# Reading a screened potential from small-angle scattering: P on Ge at 60 keV

A phosphorus ion that passes a germanium atom is deflected by the nuclear repulsion that the electrons leave unscreened. The deflection at small angles obeys a scaling law in one variable. Here the law is derived and then run backwards: from counted deflections it yields a screening length and the steepness of the potential, each with its standard error.

## Premises and notation

The collision is classical and elastic, and the Ge atom is initially at rest. The interaction is

$$V(r)=\frac{C}{r}\,\varphi\!\left(\frac ra\right),\qquad C=\frac{Z_1Z_2e^2}{4\pi\epsilon_0},$$

with $Z_1=$ 15 for P and $Z_2=$ 32 for Ge. In Gaussian units $C$ reads $Z_1Z_2e^2$. The screening length $a$ and the function $\varphi$ don't depend on energy.

The ion has laboratory energy $E$ and impact parameter $p$. Laboratory angles are $\theta$, centre-of-mass angles $\Theta$. With masses $M_1=$ 30.974 amu and $M_2=$ 72.63 amu, the centre-of-mass energy and the reduced energy are

$$E_c=\frac{M_2}{M_1+M_2}E,\qquad \varepsilon=\frac{aE_c}{C}.$$

At 60 keV, $E_c$ is 42.1 keV.

## From the force to one variable

To first order in $V/E_c$, the transverse momentum is the force integrated along the undeflected straight path. Let $z$ run along that path, $\mu$ be the reduced mass and $v$ the relative speed. Dividing the transverse momentum by $\mu v$ and using $E_c=\mu v^2/2$ gives

$$\Theta=-\frac{1}{2E_c}\frac{d}{dp}\int_{-\infty}^{\infty}V\!\left(\sqrt{p^2+z^2}\right)dz .$$

Set $x=p/a$ and $z=p\tan\alpha$, so that $\rho=r/a=x/\cos\alpha$. The integral becomes

$$\varepsilon\Theta=g(x),\qquad g(x)=\frac1x\int_0^{\pi/2}\left[\varphi(\rho)-\rho\varphi'(\rho)\right]\cos\alpha\,d\alpha .$$

The right-hand side contains neither the energy nor the charges. Now define

$$t^{1/2}=\varepsilon\sin\frac{\Theta}{2}.$$

At small angles this is $\varepsilon\Theta/2$, hence $t^{1/2}=g(x)/2$. If $g$ decreases with $x$, each $t$ belongs to one $x$. The cross section is the area of a ring, $d\sigma=2\pi p\,dp$, taken positive, and therefore

$$d\sigma=\pi a^2\,\frac{f(t^{1/2})}{2t^{3/2}}\,dt,\qquad f=\frac{x\,g^2}{|g'|}.$$

For a fixed $\varphi$, energy and angle enter $d\sigma/(\pi a^2)$ through $t$ alone.

**Rutherford limit.** Let $\varphi(0)=1$, let $\varphi$, $\rho\varphi'$ and $\rho^2\varphi''$ be bounded, and let the last two vanish as $\rho\to0$. Then $xg\to1$ and $x^2g'\to-1$ as $x\to0$. This gives $f\to x$ and $2t^{1/2}\to1/x$, so

$$f\to\frac{1}{2t^{1/2}} .$$

The angle $\Theta=2t^{1/2}/\varepsilon$ stays small in this limit if $\varepsilon$ is large enough.

The sine in $t$ makes the unscreened case hold at every angle. Rutherford's relation $p=(C/2E_c)\cot(\Theta/2)$ gives

$$\pi p^2=\frac{\pi a^2}{4}\left(\frac1t-\frac1{\varepsilon^2}\right),\qquad d\sigma=\frac{\pi a^2}{4t^2}\,dt,$$

which is the scaling form with $f=1/(2t^{1/2})$.

## The data

A P beam crosses a Ge vapour so thin that an ion meets at most one atom. If the vapour holds $N$ atoms per area, the fraction of ions deflected by more than $\theta$ is $N\sigma(>\theta)$. The deflection is taken to fall steadily with $p$. All impact parameters below $p(\theta)$ then contribute, and

$$\sigma(>\theta)=\pi p(\theta)^2 .$$

This holds even though the closest collisions turn the ion through large angles. Those ions need to be counted, and their angles need no formula.

The following values at 60 keV are made for the exercise and rounded as data are. Each cross section has an independent relative standard error of 2 %, rounding included.

| $\theta$ (mrad) | $\sigma(>\theta)$ (Å²) |
|---:|---:|
| 2.5 | 3.93 |
| 5.0 | 2.46 |
| 10.0 | 1.61 |
| 20.0 | 1.00 |

One more reading, made in the same way and with the same relative error, was taken at 120 keV. There $\sigma$ beyond 5.0 mrad is 1.57 Å².

**Task.** Test the scaling without assuming a form for $\varphi$. Then describe the potential over the probed distances by

$$\varphi(r/a)=\left(\frac ar\right)^{s-1}$$

and find $s$ and $a$ with their standard errors.

## Step 1: test the scaling first

The angles are related by $\tan\theta=\sin\Theta/(\cos\Theta+M_1/M_2)$. At small angles this becomes

$$\theta=\frac{M_2}{M_1+M_2}\Theta,\qquad\text{so}\qquad E_c\Theta=E\theta .$$

The masses cancel from the scaling variable:

$$t^{1/2}=\frac{aE\theta}{2C}.$$

Two readings on the same pair with equal $E\theta$ must therefore give equal $\sigma$, whatever $\varphi$ is. The reading at 120 keV and 5.0 mrad has the same product as the one at 60 keV and 10.0 mrad.

The logarithms of the two cross sections differ by 0.025. Two independent relative errors of 2 % give this difference a standard error of 0.028. The difference is smaller than its standard error, so the pair is consistent with the scaling.

## Step 2: turn the power law into a straight line

For the chosen $\varphi$, the bracket in $g$ is $s\rho^{1-s}$. Hence

$$g(x)=\gamma_s x^{-s},\qquad \gamma_s=s\int_0^{\pi/2}\cos^s\alpha\,d\alpha=\sqrt\pi\,\frac{\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac s2\right)} .$$

In terms of the potential at the impact parameter, this says

$$E\theta=\gamma_sV(p),\qquad V(p)=\frac{C\,a^{s-1}}{p^s}.$$

Since $p\propto\theta^{-1/s}$, the cross section obeys

$$\ln\sigma=\text{const}-\beta\ln\theta,\qquad \beta=\frac2s .$$

The slope gives $s$, and the height of the line gives $a$.

Let $\bar\theta$ and $\bar\sigma$ be the geometric means of the four angles and four cross sections. With $X_i=\ln(\theta_i/\bar\theta)$ and $Y_i=\ln(\sigma_i/\bar\sigma)$, both of which sum to zero, least squares with equal weights gives

$$\beta=-\frac{\sum X_iY_i}{\sum X_i^2}.$$

The fitted line passes through $(\bar\theta,\bar\sigma)$. The intermediate values are:

- $\bar\theta=$ 7.07 mrad and $\bar\sigma=$ 1.99 Å²
- $\bar p=\sqrt{\bar\sigma/\pi}=$ 0.0795 nm
- $\beta=$ 0.654, which gives $s=2/\beta=$ 3.06
- $\gamma_s=$ 2.02

Solving $E\bar\theta=\gamma_sV(\bar p)$ for the screening length gives

$$a=\bar p\left(\frac{E\bar\theta\,\bar p}{C\gamma_s}\right)^{1/(s-1)} .$$

The result is $a=$ 0.0130 nm.

**Check the line.** The residuals $Y_i+\beta X_i$, in percent and in the order of the table, are 0.3, -1.3, 1.6 and -0.7. Their squares, divided by the squared standard error and summed, give $\chi^2=$ 1.2. Four points and two fitted parameters leave an expected value of 2. The sum lies below it, so these data give no reason to add a third parameter.

## Step 3: carry the errors through

Let $u$ be the relative standard error of one cross section. To first order it is also the standard error of $\ln\sigma_i$. Because $\sum X_i=0$, the errors of the slope and of $\ln\bar\sigma$ are uncorrelated:

$$u(\beta)=\frac{u}{\sqrt{\sum X_i^2}},\qquad u(\ln\bar\sigma)=\frac u2 .$$

From $s=2/\beta$ follows

$$u(s)=\frac{s^2}{2}\,u(\beta),$$

which is 0.060.

For $a$, take the logarithm of its formula and differentiate. Define

$$q=\frac{d\ln\gamma_s}{ds}=\frac12\left[\psi\!\left(\frac{s+1}{2}\right)-\psi\!\left(\frac s2\right)\right],$$

where $\psi$ is the digamma function. Since $\ln\bar p$ changes by half the change of $\ln\bar\sigma$,

$$\delta\ln a=H\,\delta\ln\bar\sigma+G\,\delta s,$$

$$H=\frac{s}{2(s-1)},\qquad G=\frac{\ln(\bar p/a)-q}{s-1}.$$

The two contributions add in quadrature:

$$u(\ln a)^2=H^2\,u(\ln\bar\sigma)^2+G^2\,u(s)^2 .$$

Here $H=$ 0.743 and $G=$ 0.786. The height of the line contributes 0.74 % to the error of $a$, and the slope contributes 4.7 %. The slope dominates. The correlation coefficient of $s$ and $\ln a$ is $G\,u(s)/u(\ln a)=$ 0.988, so the pair must be passed on together with this correlation.

| parameter | estimate | standard error |
|---|---:|---:|
| $s$ | 3.06 | 0.060 |
| $a$ (nm) | 0.0130 | 6.3 × 10⁻⁴ |

**Common errors.** A relative error common to all readings leaves the slope alone and shifts the height:

- If all cross sections are too large by 1 %, for instance through an areal density $N$ taken too small, $a$ comes out too large by 0.74 %.
- If all products $E\theta$ are too large by 1 %, $a$ comes out too large by $1/(s-1)$ percent, which is 0.49 %.

## Step 4: find where the potential is known best

The length $a$ lies well inside the probed distances, and reaching it means extrapolating the line. The potential at a fixed distance $r$ carries a different error. Eliminating $a$ gives

$$V(r)=\frac{E\bar\theta}{\gamma_s}\left(\frac{\bar p}{r}\right)^s,$$

$$\delta\ln V(r)=\frac s2\,\delta\ln\bar\sigma+\left[\ln\frac{\bar p}{r}-q\right]\delta s .$$

The first term doesn't depend on $r$. The second vanishes at

$$r_*=\bar p\,e^{-q}.$$

The variance of $\ln V$ is therefore smallest at $r_*=$ 0.0658 nm. There the potential is 374 eV with a relative standard error of 1.5 %, compared with 4.8 % for $a$. 

The total relative standard error of $V(r)$ is compared with its two contributions, from the height and from the slope of the fitted line, for the fitted $s$ and $a$ and an error of 2 % in each cross section. At $r_*$ the slope contributes nothing and the total touches the constant contribution of the height. Towards smaller $r$ the slope takes over, and at $r=a$ the potential is uncertain by 9.9 %.

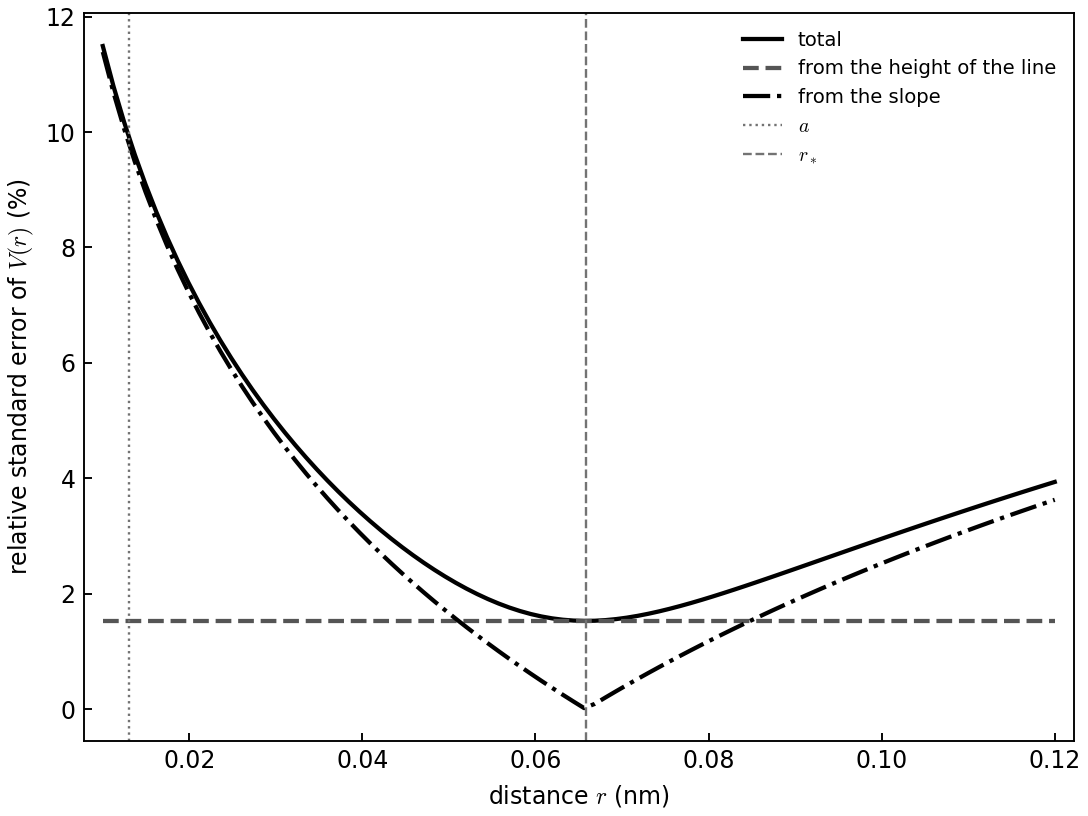

## Step 5: check the small-angle premise

The fit used the first-order deflection. For the same power law, the full classical deflection follows from energy and angular momentum conservation. With $W=p/r$ and $\nu=V(p)/E_c$,

$$\Theta=\pi-2\int_0^{W_0}\frac{dW}{\sqrt{1-W^2-\nu W^s}},$$

where $W_0$ is the positive zero of the expression under the root. At each of the four fitted impact parameters, $\nu=E\theta_i/(\gamma_sE_c)$. Converting $\Theta$ to the laboratory with the full tangent formula gives an angle $\theta_i^{\text{full}}$.

At the largest angle, where the first-order value is 20.0 mrad, the full value is 19.58 mrad. The logarithmic excess of the first-order angle is $d_i=\ln(\theta_i/\theta_i^{\text{full}})$.

To correct the fit, plot each $\sigma_i$ against $\theta_ie^{d_i}$, the first-order angle that belongs to the measured one. To first order in $d_i$, this changes the exponent to

$$s'=s(1+D),\qquad D=\frac{\sum X_id_i}{\sum X_i^2}.$$

The exponent shifts by 0.027, less than its standard error of 0.060. Repeating the calculation of $a$ with $s'$ and with $\bar\theta$ multiplied by $e^{\bar d}$, where $\bar d$ is the mean of the $d_i$, gives 0.0134 nm. This shift is also smaller than the standard error of $a$. The shifts are systematic, so averaging more counts at the same angles won't remove them.

## Step 6: use the scaling function

With $m=1/s$, the power law gives

$$f(t^{1/2})=\lambda\,t^{1/2-m},\qquad \lambda=2m\left(\frac{\gamma_s}{2}\right)^{2m}.$$

For $s=1$ we have $\gamma_1=1$, and the formula returns the Rutherford form $1/(2t^{1/2})$. The fit gives $\lambda=$ 0.658 and an exponent of $t$ equal to 0.173. The data cover $t^{1/2}$ from 0.0014 to 0.011. At 60 keV the reduced energy is $\varepsilon=$ 0.794.

Now take P on Ge at 40 keV and ask for the cross section beyond 12.0 mrad. The product $E\theta$ lies inside the measured range, so the fitted line applies:

$$\sigma=\bar\sigma\,e^{-\beta X},\qquad X=\ln\frac{E\theta}{(E\bar\theta)_{\text{data}}},$$

$$u(\ln\sigma)^2=u^2\left(\frac14+\frac{X^2}{\sum X_i^2}\right).$$

The prediction is 1.83 Å² with a relative standard error of 1.0 %. It is read directly from the fitted line, given by $\bar\sigma$ and $\beta$, so it doesn't need $a$.